# Two-phase inversion and the pseudo-dielectric function

**Lecturer:** For a bare isotropic half-space in vacuum, the complex ratio $\rho=r_p/r_s$, measured at one angle of incidence $\phi$, fixes the permittivity:

$$\varepsilon=\sin^2\phi\left[1+\tan^2\phi\left(\frac{1-\rho}{1+\rho}\right)^2\right].$$

**Student:** The sign of $\rho$ depends on how the $p$ amplitude is defined. Which definition is this?

**Lecturer:** $r_s$ is the ratio of reflected to incident $E_y$, and $r_p$ is the ratio of reflected to incident $H_y$. The plane of incidence is $xz$, vacuum fills $z<0$, and the medium fills $z>0$. At normal incidence reflection reverses the propagation direction, so the ratios of $E$ and $H$ have opposite signs and $\rho=-1$. Fields vary as $e^{-i\omega t}$, so an absorbing medium has $\mathrm{Im}\,\varepsilon>0$. I take that case, with $0<\phi<90^\circ$ and relative permeability 1.

Write $S=\sin\phi$, $C=\cos\phi$, $k_0=\omega/c$, and

$$q=\sqrt{\varepsilon-S^2},\qquad \mathrm{Im}\,q>0 .$$

Since $q^2$ lies in the upper half-plane, this root also has $\mathrm{Re}\,q>0$.

## First derivation: matching fields at the surface

**Student:** Start from Maxwell's equations, please, not from remembered coefficients.

**Lecturer:** All waves share the factor $e^{ik_0Sx}$. The wave equation in the medium then gives the transmitted wave the factor $e^{ik_0qz}$, which decays with depth. In vacuum the incident and reflected waves carry $e^{\pm ik_0Cz}$.

For $s$ polarisation, $E_y$ is continuous. So is $H_x$, which is proportional to $\partial_zE_y$. With transmitted amplitude $t_s$,

$$1+r_s=t_s,\qquad C(1-r_s)=q\,t_s\quad\Rightarrow\quad r_s=\frac{C-q}{C+q}.$$

For $p$ polarisation, $H_y$ is continuous. So is $E_x$, which is proportional to $\varepsilon^{-1}\partial_zH_y$. Hence

$$1+r_p=t_p,\qquad C(1-r_p)=\frac{q}{\varepsilon}\,t_p\quad\Rightarrow\quad r_p=\frac{\varepsilon C-q}{\varepsilon C+q}.$$

**Student:** The ratio contains $\varepsilon$ both openly and inside $q$. I expect a polynomial with several roots.

**Lecturer:** Write $\rho=N/M$ with

$$N=(\varepsilon C-q)(C+q),\qquad M=(\varepsilon C+q)(C-q).$$

Expanding both products gives

$$M-N=2qC(1-\varepsilon),$$

$$M+N=2(\varepsilon C^2-q^2)=2(\varepsilon C^2-\varepsilon+S^2)=2S^2(1-\varepsilon).$$

The factor $1-\varepsilon$ cancels in the quotient:

$$\frac{1-\rho}{1+\rho}=\frac{M-N}{M+N}=\frac{qC}{S^2}.$$

Solve for $q$, square, and use $\varepsilon=S^2+q^2$:

$$\varepsilon=S^2+\frac{S^4}{C^2}\left(\frac{1-\rho}{1+\rho}\right)^2
=S^2\left[1+\frac{S^2}{C^2}\left(\frac{1-\rho}{1+\rho}\right)^2\right].$$

This is the stated result. One value of $\rho$ gives one value of $\varepsilon$.

**Student:** You divided by $M$. Could it vanish?

**Lecturer:** $C-q$ is nonzero because $q$ has a positive imaginary part. If $\varepsilon C+q$ vanished, squaring $\varepsilon C=-q$ would give

$$\varepsilon^2C^2-\varepsilon+S^2=(\varepsilon-1)(\varepsilon C^2-S^2)=0,$$

which requires a real $\varepsilon$. That contradicts $\mathrm{Im}\,\varepsilon>0$. The sum $M+N$ is nonzero too, since $S\neq0$ and $\varepsilon\neq1$.

## Second derivation: radiation from the induced dipoles

**Student:** A second derivation that matches the same fields would convince me of nothing new.

**Lecturer:** Then we match no fields. Replace the medium by its polarisation $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, radiating in vacuum. The total field is the incident field plus the radiated field,

$$\mathbf E_{\rm rad}=k_0^2\boldsymbol\Pi+\nabla(\nabla\cdot\boldsymbol\Pi),\qquad
(\nabla^2+k_0^2)\boldsymbol\Pi=-\mathbf P/\varepsilon_0,$$

with outgoing waves. Try, for $z>0$,

$$\mathbf P=\mathbf P_0\,e^{ik_0(Sx+Qz)},\qquad \mathrm{Im}\,Q>0,$$

where both $Q$ and the direction of $\mathbf P_0$ are unknown.

**Student:** What does one thin sheet of this polarisation contribute?

**Lecturer:** A sheet at $z'$ contributes to $\boldsymbol\Pi$ the amplitude $\mathbf P(z')\,dz'/\varepsilon_0$ times

$$\frac{i}{2k_0C}\,e^{ik_0C|z-z'|}.$$

Its slope jumps by $-1$ at the sheet, as the source equation demands. Integrating over $z'>0$ gives, in front of the surface,

$$\boldsymbol\Pi=-\frac{\mathbf P_0}{\varepsilon_0k_0^2}\,\frac{e^{ik_0(Sx-Cz)}}{2C(Q+C)}\qquad(z<0),$$

and inside the medium

$$\boldsymbol\Pi=\frac{\mathbf P_0}{\varepsilon_0k_0^2}\left[\frac{e^{ik_0(Sx+Qz)}}{Q^2-C^2}-\frac{e^{ik_0(Sx+Cz)}}{2C(Q-C)}\right]\qquad(z>0).$$

**Student:** The last term travels at the vacuum speed inside the medium. That cannot be right.

**Lecturer:** It has to cancel the incident wave, which also travels at the vacuum speed there. The two exponentials are independent functions of $z$, so each must balance separately.

Take the exponential with $Q$ first. Let $\boldsymbol\kappa=(S,0,Q)$, so that $Q^2-C^2=\kappa^2-1$, where $\kappa^2=\boldsymbol\kappa\cdot\boldsymbol\kappa$ without complex conjugation. Self-consistency requires

$$\frac{\mathbf P_0}{\varepsilon-1}=\frac{\mathbf P_0-\boldsymbol\kappa(\boldsymbol\kappa\cdot\mathbf P_0)}{\kappa^2-1}.$$

The scalar product with $\boldsymbol\kappa$ gives $\boldsymbol\kappa\cdot\mathbf P_0/(\varepsilon-1)=-\boldsymbol\kappa\cdot\mathbf P_0$, or $\varepsilon\,\boldsymbol\kappa\cdot\mathbf P_0=0$. The polarisation is therefore transverse to $\boldsymbol\kappa$. What remains is $\kappa^2=\varepsilon$, so $Q=q$.

**Student:** And the vacuum-speed exponential?

**Lecturer:** Its cancellation fixes the incident amplitude. The field in front of the surface fixes the reflected one. With unit propagation vectors $\mathbf n_i=(S,0,C)$ and $\mathbf n_r=(S,0,-C)$,

$$\mathbf E_i=\frac{\mathbf P_0-\mathbf n_i(\mathbf n_i\cdot\mathbf P_0)}{2\varepsilon_0C(q-C)},\qquad
\mathbf E_r=-\frac{\mathbf P_0-\mathbf n_r(\mathbf n_r\cdot\mathbf P_0)}{2\varepsilon_0C(q+C)}.$$

Each numerator is the part of $\mathbf P_0$ transverse to the respective beam. For $s$ polarisation $\mathbf P_0$ lies along $y$ and both numerators equal $\mathbf P_0$. Thus

$$r_s=-\frac{q-C}{q+C}.$$

For $p$ polarisation, transversality gives $\mathbf P_0\propto(q,0,-S)$. The electric unit vectors that accompany positive $H_y$ are $\mathbf e_i=(C,0,-S)$ and $\mathbf e_r=(-C,0,-S)$. The projections of $(q,0,-S)$ are

$$\mathbf e_i:\ S^2+qC,\qquad \mathbf e_r:\ S^2-qC.$$

The prefactors are the same as for $s$ polarisation, so they drop out of the ratio:

$$\rho=\frac{S^2-qC}{S^2+qC}.$$

The denominator has a positive real part. Adding and subtracting 1 gives

$$1-\rho=\frac{2qC}{S^2+qC},\qquad 1+\rho=\frac{2S^2}{S^2+qC},$$

so $q=(S^2/C)(1-\rho)/(1+\rho)$. Inserting this in $\varepsilon=\kappa^2=S^2+q^2$ yields

$$\varepsilon=\sin^2\phi\left[1+\tan^2\phi\left(\frac{1-\rho}{1+\rho}\right)^2\right].$$

## What each route assumes

**Student:** Have you hidden the same assumptions in both?

**Lecturer:** Some are shared. Both routes take a plane wave incident from vacuum on a flat, laterally uniform half-space. Its response is linear, local, isotropic and nonmagnetic, with one $\varepsilon$ at every depth. Both use $\mathrm{Im}\,\varepsilon>0$ and $0<\phi<90^\circ$.

The other premises differ:

- **Field matching** assumes the macroscopic wave equation in the medium, continuity of tangential $\mathbf E$ and $\mathbf H$ with no separate surface current, and a transmitted wave that decays with depth.
- **Dipole radiation** assumes that the polarisation radiates outgoing waves in vacuum and ends abruptly at $z=0$. It also assumes a single-exponential trial polarisation, whose decay makes the depth integral converge. The balance of exponentials then confirms the trial. The refracted wave vector and the reflection ratios come out without a matching condition.

## An opaque metal film

**Student:** My sample is a sputtered film, not a half-space. Show me numbers.

**Lecturer:** Take a model metal film and a made-up reading at a wavelength of 633 nm and $\phi=$ 70°: $\Psi=$ 43° and $\Delta=$ 104°. Here $\Delta$ is the phase lead that reflection gives $p$ over $s$, so with $e^{-i\omega t}$

$$\rho=\tan\Psi\,e^{-i\Delta}.$$

This has real part −0.226 and imaginary part −0.905. The inversion gives a permittivity with real part −9.91 and imaginary part 1.56.

**Student:** If my software defines $r_p$ with the opposite sign, would I notice?

**Lecturer:** For this sample, yes. That definition replaces $\rho$ by $-\rho$, which turns $(1-\rho)/(1+\rho)$ into its reciprocal. The correct square, $q^2C^2/S^4$, has a positive imaginary part, so its reciprocal has a negative one. Without correcting the sign you would get real part −3.15 and imaginary part −0.584. The negative imaginary part contradicts absorption under our time convention.

**Student:** You still have not justified ignoring the back of the film.

**Lecturer:** Light returning from the back carries the round-trip factor $e^{2ik_0qD}$, whose modulus is $e^{-2k_0D\,\mathrm{Im}\,q}$. For an assumed thickness $D=$ 200 nm this modulus is 2.1 × 10⁻⁶. Let $r_{01}$ and $r_{12}$ be the front and back interface coefficients. Airy's formula for a uniform film, applied to each polarisation, is

$$r=\frac{r_{01}+r_{12}e^{2ik_0qD}}{1+r_{01}r_{12}e^{2ik_0qD}}.$$

With an assumed backing permittivity of 16, the inverted value differs from the metal's $\varepsilon$ by a fraction 6.9 × 10⁻⁶ of its modulus. In this model, that is what treating the film as opaque costs.

## The pseudo-dielectric function

**Student:** Now put a transparent layer on the metal. The half-space premise is broken, so the formula is useless.

**Lecturer:** In general it no longer returns the metal's permittivity, but it still transforms the reading. For any sample with a measured $\rho\neq-1$, define

$$\langle\varepsilon\rangle=\sin^2\phi\left[1+\tan^2\phi\left(\frac{1-\rho}{1+\rho}\right)^2\right].$$

This is the pseudo-dielectric function. For the bare half-space $\langle\varepsilon\rangle=\varepsilon$. For a layered sample it combines the layers' permittivities and thicknesses with the angle.

**Student:** Is it at least the permittivity of some half-space with the same $\rho$?

**Lecturer:** Yes, if $(1-\rho)/(1+\rho)$ has positive real and imaginary parts. Then $q=(S^2/C)(1-\rho)/(1+\rho)$ is the decaying root for $\varepsilon=\langle\varepsilon\rangle$, and the forward formula returns the measured ratio.

For an example, keep the permittivity found above as the model metal's value and treat the metal as a half-space. Add a layer of assumed permittivity 4 with assumed thickness 2 nm or 40 nm. In Airy's formula the film is now this layer, so its own $q$ and thickness enter the exponential. Inverting the resulting $\rho$ gives:

| Layer thickness (nm) | Angle (°) | Real part of $\langle\varepsilon\rangle$ | Imaginary part of $\langle\varepsilon\rangle$ |
|---:|---:|---:|---:|
| 0 | 60 | −9.91 | 1.56 |
| 0 | 70 | −9.91 | 1.56 |
| 2 | 60 | −8.78 | 1.34 |
| 2 | 70 | −8.77 | 1.34 |
| 40 | 60 | −2.74 | −0.0246 |
| 40 | 70 | −2.65 | −0.0293 |

At 70°, the thinner layer moves $\langle\varepsilon\rangle$ by 12 percent of the bare metal's modulus.

**Student:** So if two angles give different values, I know there is a layer?

**Lecturer:** If the difference exceeds what errors in $\Psi$, $\Delta$ and $\phi$ can cause, you know that at least one premise of the bare half-space fails, because under those premises every angle returns the same $\varepsilon$. A layer is one way to break them. The thicker layer in the table does so: its two angles give different $\langle\varepsilon\rangle$. To recover the metal's permittivity from such readings, fit $\rho$ with a model that contains the layer.

A layer breaks the half-space premise, and the two angles can then return different $\langle\varepsilon\rangle$: the plot shows the real part against layer thickness at 60° and 70°, with the wavelength held at 633 nm, the layer permittivity at 4 and the metal's permittivity at the value found above. Both curves start at the bare metal's value and stay close together while the layer shifts them far from it; they separate clearly only towards the thickest layers. Close agreement between two angles therefore does not show that the metal is bare.

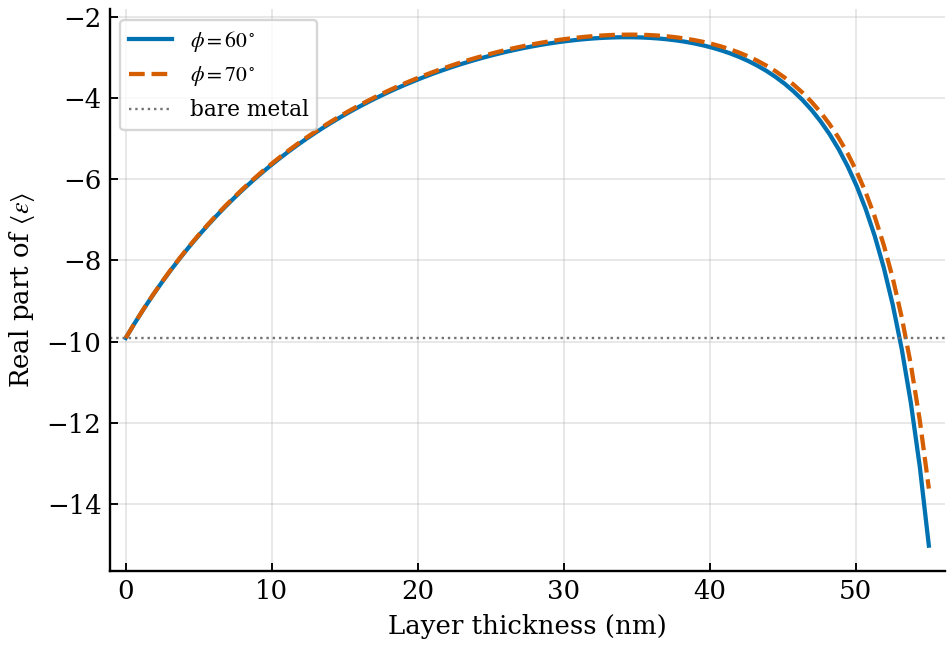

